\section*{One Lippmann--Schwinger equation or three}

\subsection*{Problem}

Three distinguishable particles of equal mass move on a line at positions $r_1,r_2,r_3$. Set $\hbar=m=1$ and remove the centre of mass. With $x_1=r_2-r_3$, $y_1=r_1-(r_2+r_3)/2$ and their cyclic permutations,
\begin{equation}
H=H_0-\sum_{a=1}^{3}g_a\delta(x_a),\qquad H_0=-\partial_{x_1}^2-\tfrac34\,\partial_{y_1}^2,\qquad g_a>0 .
\end{equation}
Arrangement $a$ has the Hamiltonian $H_a=H_0-g_a\delta(x_a)$, the remaining interaction $V_a=H-H_a$, the resolvent $G_a=(E+i\varepsilon-H_a)^{-1}$ and the channel state
\begin{equation}
\phi_a=\chi_a(x_a)\,e^{iq_ay_a},\qquad \chi_a=\sqrt{\kappa_a}\,e^{-\kappa_a|x_a|},\qquad E=\tfrac34q_a^2-\kappa_a^2 ,
\label{eq:channel}
\end{equation}
where $\kappa_a=g_a/2$. Take $E<0$ (no breakup) and all $q_a>0$ (three open arrangements). Assume that $\Psi_b^\varepsilon=i\varepsilon(E+i\varepsilon-H)^{-1}\phi_b$ stays bounded and tends to the scattering state $\Psi_b$ as $\varepsilon\to0^+$. Assume also that the six scattering states (three arrangements, two directions of incidence) span the bounded solutions of $H\Psi=E\Psi$.

The defect $\Psi_2^\varepsilon-G_1V_1\Psi_2^\varepsilon$ measures how far $\Psi_2^\varepsilon$ is from solving the homogeneous equation of arrangement 1. Let $A$ be the amplitude, to first order in $\varepsilon$, of its wave $\chi_1e^{-iq_1y_1}$ at $y_1\to-\infty$. Start from the assumed model values $\kappa_1=\kappa_2=\kappa_3=\kappa=1$, $q_2=q=0.5$ and $\varepsilon=0.01$. Predict, then calculate, the response to each separate change:

(a) $\varepsilon$ is halved;

(b) $q$ is doubled;

(c) $g_1$ is multiplied by 0.95;

(d) $g_3$ is doubled;

(e) an admixture $c\Psi_2^\varepsilon$ to $\Psi_1^\varepsilon$, with $c=0.3$, is tested in the equation of arrangement 2 instead of arrangement 1.

\subsection*{Solution}

\textbf{Lippmann's identity.} The resolvent identity gives
\begin{equation}
\Psi_b^\varepsilon-G_aV_a\Psi_b^\varepsilon=i\varepsilon G_a\phi_b .
\label{eq:source}
\end{equation}
For $a=b$ the right side is $\phi_b$, because $H_b\phi_b=E\phi_b$. For $a=1$, $b=2$, split $G_1$ according to the state of the pair (23). The unbound part has its spectrum above $E$, so its kernel decays exponentially, its action on the bounded $\phi_2$ stays finite, and the factor $i\varepsilon$ removes it in the limit. The bound part contributes $\chi_1(x_1)u(y_1)$. The outgoing kernel for the motion in $y_1$ is $e^{iq_1|y-y'|}/(iv_1)$, with velocity $v_1=3q_1/2$, so to first order
\begin{equation}
u(y)=\frac{\varepsilon}{v_1}\int e^{iq_1|y-y'|}f(y')\,dy',\qquad f(y_1)=\int\chi_1\phi_2\,dx_1 .
\label{eq:u}
\end{equation}
Since $x_2=-y_1-x_1/2$, the function $f$ decays exponentially, and $u$ vanishes with $\varepsilon$. Relabelling the particles gives, pointwise,
\begin{equation}
\lim_{\varepsilon\to0^+}i\varepsilon G_a\phi_b=\delta_{ab}\,\phi_a .
\end{equation}

\textbf{Non-uniqueness and the triad.} The kernel of $G_a$ decays exponentially along the lines on which $V_a$ acts, so the limit of \eqref{eq:source} may be taken under the integral:
\begin{equation}
\Psi_b=\delta_{ab}\,\phi_a+G_a(E+i0)V_a\Psi_b,\qquad a=1,2,3 .
\label{eq:triad}
\end{equation}
Thus $\Psi_2$ and $\Psi_3$ solve $\Psi=G_1V_1\Psi$, and any multiple of them can be added to a solution of $\Psi=\phi_1+G_1V_1\Psi$.

The three equations \eqref{eq:triad} together have one bounded solution. The difference of two solutions obeys all three homogeneous equations, hence $H\Psi=E\Psi$, and is a combination of the six scattering states. Inserted in equation $a$, it leaves a combination of the two independent channel states of arrangement $a$, which must vanish. All six coefficients are therefore zero.

\textbf{Size of the defect.} For $y\to-\infty$, \eqref{eq:u} gives $A=\varepsilon S/v_1$ with the overlap $S=\int e^{iq_1y}f(y)\,dy$. Substitute $y_1=-x_2-x_1/2$ and $y_2=x_1+x_2/2$; the Jacobian has modulus 1. The overlap factorises into Fourier transforms:
\begin{equation}
S=\tilde\chi_1\!\left(q_2-\tfrac12q_1\right)\tilde\chi_2\!\left(\tfrac12q_2-q_1\right),\qquad \tilde\chi_a(p)=\frac{2\kappa_a^{3/2}}{\kappa_a^2+p^2}.
\end{equation}
By \eqref{eq:channel} the two denominators are equal, so
\begin{equation}
A=\frac{8\varepsilon\,(\kappa_1\kappa_2)^{3/2}}{3q_1\left(q_1^2-q_1q_2+q_2^2-E\right)^2}.
\label{eq:A}
\end{equation}
The starting values give $E=-0.8125$, $S=3.54$ and $A_0=0.0472$.

\textbf{(a) Half the damping.} \emph{Prediction:} neither $S$ nor $v_1$ contains $\varepsilon$, so the defect halves and $\Psi_2^\varepsilon$ comes closer to a homogeneous solution. \emph{Calculation:} \eqref{eq:A} gives $A=0.0236$.

\textbf{(b) Twice the wave number.} \emph{Prediction:} the velocity doubles, and $S=\tilde\chi_1(q/2)^2$ falls because each pair must supply a larger internal momentum. So $A$ drops below half its value. \emph{Calculation:} the energy $E=-0.250$ is still negative, and with $q$ the starting value,
\begin{equation}
\frac{A}{A_0}=\frac12\left(\frac{\kappa^2+q^2/4}{\kappa^2+q^2}\right)^2=0.361,\qquad A=0.0171.
\end{equation}

\textbf{(c) Weaker attraction in the pair (23).} \emph{Prediction:} $E$ is fixed by $\phi_2$. The binding energy $\kappa_1^2$ drops by about a tenth, which removes about half of the kinetic energy $E+\kappa_1^2$. The overlap varies on the larger scale $\kappa$ and changes little. Hence $A\propto1/v_1$ rises by about $\sqrt2$. \emph{Calculation:} $q_1=0.346$, so $1/v_1$ gains a factor 1.44 and $S$ a factor 1.03. Then $A=0.0700$, which is 1.48 times $A_0$.

The defect rises steeply as the pair (23) is weakened, and the estimate $A_0\,q/q_1$, which keeps only the change of velocity, follows it closely. Both are plotted against $\kappa_1/\kappa$ at fixed $\kappa_2=\kappa=1$, $q_2=q=0.5$ and $\varepsilon=0.01$. The first-order amplitude diverges as $\kappa_1/\kappa$ falls to $\sqrt{-E}/\kappa=0.901$, where $v_1$ vanishes and arrangement 1 closes.

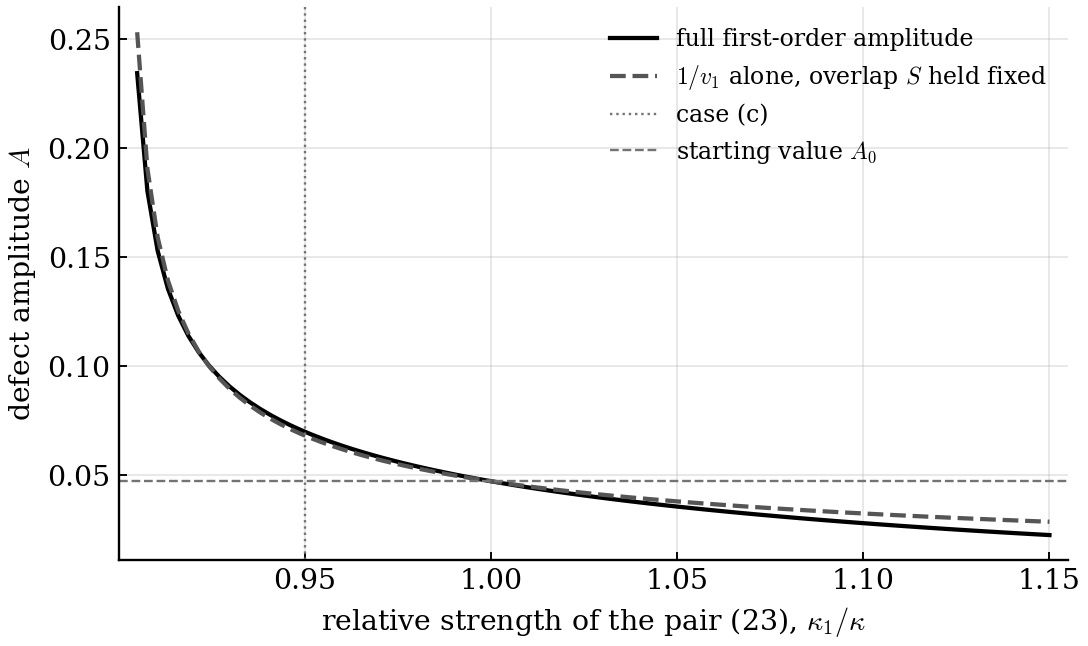

\textbf{(d) Stronger attraction in the pair (12).} \emph{Prediction:} the right side of \eqref{eq:source} is built from $G_1$ and $\phi_2$, and neither contains $g_3$. The changes in $V_1$ and $\Psi_2^\varepsilon$ must cancel in the defect. \emph{Calculation:} \eqref{eq:A} is independent of $\kappa_3$, so $A=0.0472$ as before.

In (a)--(d) the defect still vanishes with $\varepsilon$, so none of these changes makes the single equation unique.

\textbf{(e) A second equation.} \emph{Prediction:} the admixture carries an incoming wave in arrangement 2. Equation 2 fixes that wave, so its response is larger and survives the limit. \emph{Calculation:} by \eqref{eq:source}, the admixture changes $\Psi-G_aV_a\Psi$ by $c\,i\varepsilon G_a\phi_2$. For $a=1$ the amplitude is $cA_0=0.0142$. For $a=2$ the change is $c\phi_2$, of amplitude 0.3, larger by the factor $1/A_0=21.2$. As $\varepsilon\to0^+$ the first amplitude vanishes and the second stays fixed. Equation 1 then accepts $\Psi_1+c\Psi_2$, whose extra incident flux is $|c|^2v_2/v_1=0.090$ times that of $\phi_1$, while the triad forces $c=0$.